\section*{Line displacement in an alternating phase-shifting mask: limits and scaling}

At each prompt, write down your prediction before reading on.

\subsection*{Model and dimensionless groups}

All lengths are referred to the wafer. A thin mask has opaque lines at pitch $p$. The space centred at $x=0$ transmits amplitude $+1$, the space centred at $x=p$ transmits $-r$ with $0<r\le1$, and the pattern repeats with period $2p$. Both spaces have width $w<p$. A coherent scalar plane wave of wavelength $\lambda$ arrives along the axis. The image forms in a medium of index 1, through an aberration-free pupil of numerical aperture $\mathrm{NA}$ that weights all collected orders equally. The displacement $\delta$ is the distance of the intensity minimum from $x=p/2$, counted positive towards the weaker space, and $z$ is the defocus.

The example has $\lambda=157$ nm (F$_2$ laser), $p=160$ nm, $w=80$ nm, $r=0.92$ and an assumed $\mathrm{NA}=0.85$. All numbers below belong to this model.

\textbf{Predict.} What happens to $\delta$ if every length is doubled?

It doubles, because $\delta/p$ is dimensionless and so depends on the lengths through their ratios. Choose as variables $\mathrm{NA}$, $z/\lambda$ and
\begin{equation}
\epsilon=\frac{1-r}{1+r},\qquad q=\frac{\pi w}{2p},\qquad s=\frac{\lambda}{2p}.
\end{equation}
Here $\epsilon=0.0417$, $q=\pi/4$ and $s=0.491$. Order $m$ has direction sine $ms$, so the collected orders are $0$ and $\pm1$ when
\begin{equation}\label{eq:window}
\frac{\lambda}{2\,\mathrm{NA}}<p<\frac{\lambda}{\mathrm{NA}}.
\end{equation}
This window runs from 92.4 to 185 nm and contains the example. It is a premise until we vary the pitch explicitly.

\subsection*{The displacement in focus}

Allow the strong and weak spaces separate widths $w_1$ and $w_2$. Averaging the transmission times $e^{-i\pi mx/p}$ over one period gives
\begin{equation}\label{eq:orders}
c_0=\frac{w_1-rw_2}{2p},\qquad
c_{\pm m}=\frac{1}{\pi m}\left[\sin\frac{m\pi w_1}{2p}-(-1)^m r\sin\frac{m\pi w_2}{2p}\right].
\end{equation}
For $w_1=w_2=w$, and with $S=\sin q/q$, the field in focus is
\begin{equation}
E(x)=\frac{w}{2p}\left[(1-r)+2S(1+r)\cos\frac{\pi x}{p}\right].
\end{equation}

\textbf{Predict.} Which way does the constant term push the null?

It enlarges the positive lobe, so the null moves towards the weak space. At $x=p/2+\delta$ the cosine equals $-\sin(\pi\delta/p)$, and $E=0$ gives
\begin{equation}\label{eq:shift}
\delta=\frac{p}{\pi}\arcsin u,\qquad u=\frac{c_0}{2c_1}=\frac{1-r}{2S(1+r)}=\frac{\epsilon}{2S}.
\end{equation}
Wavelength and aperture have dropped out: within the window, $\delta\propto p$ at fixed $\epsilon$ and $q$. The example has $S=0.900$, $u=0.0231$ and $\delta=1.1786$ nm. Since $E$ is even in $x$, neighbouring nulls move in opposite directions. Their spacings alternate between $p+2\delta=162.4$ nm and $p-2\delta=157.6$ nm.

\subsection*{Weak and strong imbalance}

\textbf{Predict.} Is the first correction to the linear law of order $\epsilon^2$ or $\epsilon^3$?

Replacing $r$ by $1/r$ exchanges the roles of the spaces and reverses both $\epsilon$ and $\delta$, so even powers are absent. Expanding the arcsine,
\begin{equation}\label{eq:linear}
\delta=\delta_1\left[1+\frac{\epsilon^2}{24S^2}+O(\epsilon^4)\right],\qquad
\delta_1=\frac{p\epsilon}{2\pi S}=\frac{\epsilon w}{4\sin q}.
\end{equation}
In the example $\delta_1=1.1785$ nm. Define the end of the linear regime as the point where the correction term reaches 1\%. It lies at $\epsilon=2S\sqrt{6/100}$, which for $w=p/2$ means $r=0.388$.

\textbf{Predict.} Do the nulls disappear as $r\to0$?

That would require $u>1$. But $S$ falls from 1 to $2/\pi$ as $w$ grows from 0 to $p$, so $u<\pi/4$ and the nulls survive. Inserting $\epsilon=1-2r+O(r^2)$ gives
\begin{equation}
\delta=\frac{p}{\pi}\left[\arcsin\frac{1}{2S}-\frac{2r}{\sqrt{4S^2-1}}+O(r^2)\right].
\end{equation}
For the example's geometry the limiting displacement is 30.0 nm. Because $\arcsin u/u$ increases with $u$, the ratio $\delta/\delta_1$ stays below its value at $u=\pi/4$, namely 1.15, for every allowed $r$ and $w$.

\subsection*{Narrow and wide spaces}

\textbf{Predict.} Does the displacement vanish as the spaces close?

It does not: $c_0$ and $c_1$ both become proportional to $w$, which cancels in their ratio. With $\eta=\pi/2-q$, the two limits of Eq.~\eqref{eq:linear} are
\begin{equation}
\delta_1=\frac{\epsilon p}{2\pi}\left[1+\frac{q^2}{6}+O(q^4)\right]\quad(w\ll p),
\end{equation}
\begin{equation}
\delta_1=\frac{\epsilon w}{4}\left[1+\frac{\eta^2}{2}+O(\eta^4)\right]\quad(p-w\ll p).
\end{equation}
The pitch sets the scale for narrow spaces, the width for wide ones. The leading terms cross at $q=1$, or $w=2p/\pi=102$ nm, where $\delta_1$ exceeds each by the factor $1/\sin1=1.19$. The example lies on the narrow side. There the leading term gives 1.06 nm, and the first correction raises it to 1.17 nm.

A plateau at 1.06 nm appears as the spaces close in the plot of $\delta_1$ against $w$, drawn for $p=160$ nm and $r=0.92$. Towards $w=p$ the curve instead joins the line $\epsilon w/4$ and reaches 1.67 nm. It lies above both leading terms throughout, while the narrow-space form with its first correction follows it closely up to about the crossover at $w=2p/\pi$.

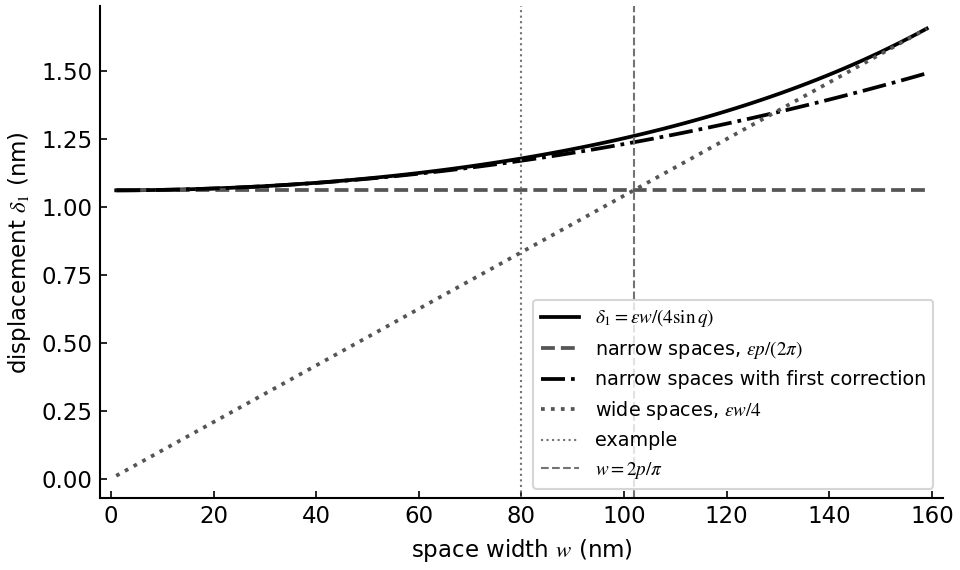

\subsection*{Small and large pitch}

Below the window of Eq.~\eqref{eq:window}, the zeroth order passes alone and the image is uniform. For $\lambda/\mathrm{NA}<p<3\lambda/(2\,\mathrm{NA})$ the second orders join, with $c_2=c_0S\cos q$ by Eq.~\eqref{eq:orders}.

\textbf{Predict.} Is their effect of higher order in $\epsilon$?

No, since $c_2$ is proportional to $\epsilon$, as $c_0$ is. Adding $2c_2\cos(2\pi x/p)$ to the field and writing $a=\pi\delta/p$, the null condition becomes $2S\sin a=\epsilon(1-2S\cos q\cos2a)$. Hence
\begin{equation}
\delta=\delta_1\left(1-\frac{\sin2q}{q}\right)+O(\epsilon^3).
\end{equation}
The bracket runs from $-1$ for narrow spaces to $+1$ for wide ones and changes sign at $w/p=0.603$. For $w=p/2$ it equals $1-4/\pi=-0.273$, so the displacement reverses when the pitch crosses $\lambda/\mathrm{NA}$. We now return to orders $0$ and $\pm1$.

\subsection*{Small and large defocus}

Over a distance $z$ the first orders lag the zeroth by the phase
\begin{equation}
\phi=\frac{2\pi z}{\lambda}\left(1-\sqrt{1-s^2}\right)=\frac{\pi z}{2z_0},\qquad
z_0=\frac{p^2}{\lambda}\left(1+\sqrt{1-s^2}\right).
\end{equation}
For small $s$, $z_0=(2p^2/\lambda)[1-s^2/4+O(s^4)]$; as $s\to1$ it tends to $p^2/\lambda$.

\textbf{Predict.} Does defocus increase the displacement?

The intensity is
\begin{equation}
\left|c_0+2c_1e^{-i\phi}\cos\frac{\pi x}{p}\right|^2
=4c_1^2\left[\left(\cos\frac{\pi x}{p}+u\cos\phi\right)^2+u^2\sin^2\phi\right].
\end{equation}
The null becomes a minimum of height $c_0^2\sin^2\phi$, displaced by
\begin{equation}
\delta(z)=\frac{p}{\pi}\arcsin(u\cos\phi)
=\delta(0)-\frac{p\,u\,\phi^2}{2\pi\sqrt{1-u^2}}+O(\phi^4).
\end{equation}
Its magnitude therefore never exceeds the in-focus value. At $z=100$ nm the arcsine gives 1.03 nm. The crossover is at $|z|=z_0=305$ nm, where the displacement passes through zero and the minimum is brightest. At larger defocus $\delta$ oscillates with period $4z_0$.

\subsection*{The bias correction and its limits}

\textbf{Predict.} Which Fourier coefficient must a correction remove?

By Eq.~\eqref{eq:shift} it is $c_0$. Take $w_1=w-b$ and $w_2=w+b$, which preserves the opaque width $p-w$. With $\beta=\pi b/(2p)$, Eq.~\eqref{eq:orders} gives, in focus,
\begin{equation}
\sin\frac{\pi\delta}{p}=\frac{\epsilon q-\beta}{2D},\qquad
D=\frac{\pi c_1}{1+r}=\sin q\cos\beta-\epsilon\cos q\sin\beta.
\end{equation}
Balance is restored at
\begin{equation}
b=b_0=\epsilon w=w\,\frac{1-r}{1+r}.
\end{equation}
Here $b_0=3.33$ nm, and the widths become 76.7 and 83.3 nm. With $c_0=0$ the intensity is $4c_1^2\cos^2(\pi x/p)$ at every $z$, so the nulls stay centred through focus.

For a small bias error, differentiation at $b_0$ gives $d\delta/db=-1/(4D)$, which is −0.354 in the example. For weak imbalance this slope tends to $-1/(4\sin q)$: it approaches $-1/4$ for wide spaces and grows in magnitude as $p/(2\pi w)$ for narrow ones.

\textbf{Predict.} Does the bias reduce the first-order amplitude in proportion to $\epsilon$?

The loss is quadratic. Setting $\beta=\epsilon q$,
\begin{equation}
\frac{c_1(b_0)}{c_1(0)}=\frac{D}{\sin q}
=1-\epsilon^2\left(\frac{q^2}{2}+q\cot q\right)+O(\epsilon^4),
\end{equation}
a loss of 0.19\% in the example. In the opposite limit $r\to0$, the strong space shrinks to $w-b_0=2rw/(1+r)$ and $c_1=(r/\pi)(2q+\sin2q)+O(r^2)$. The balanced nulls are then still centred, but the peak intensity $4c_1^2$ falls as $r^2$.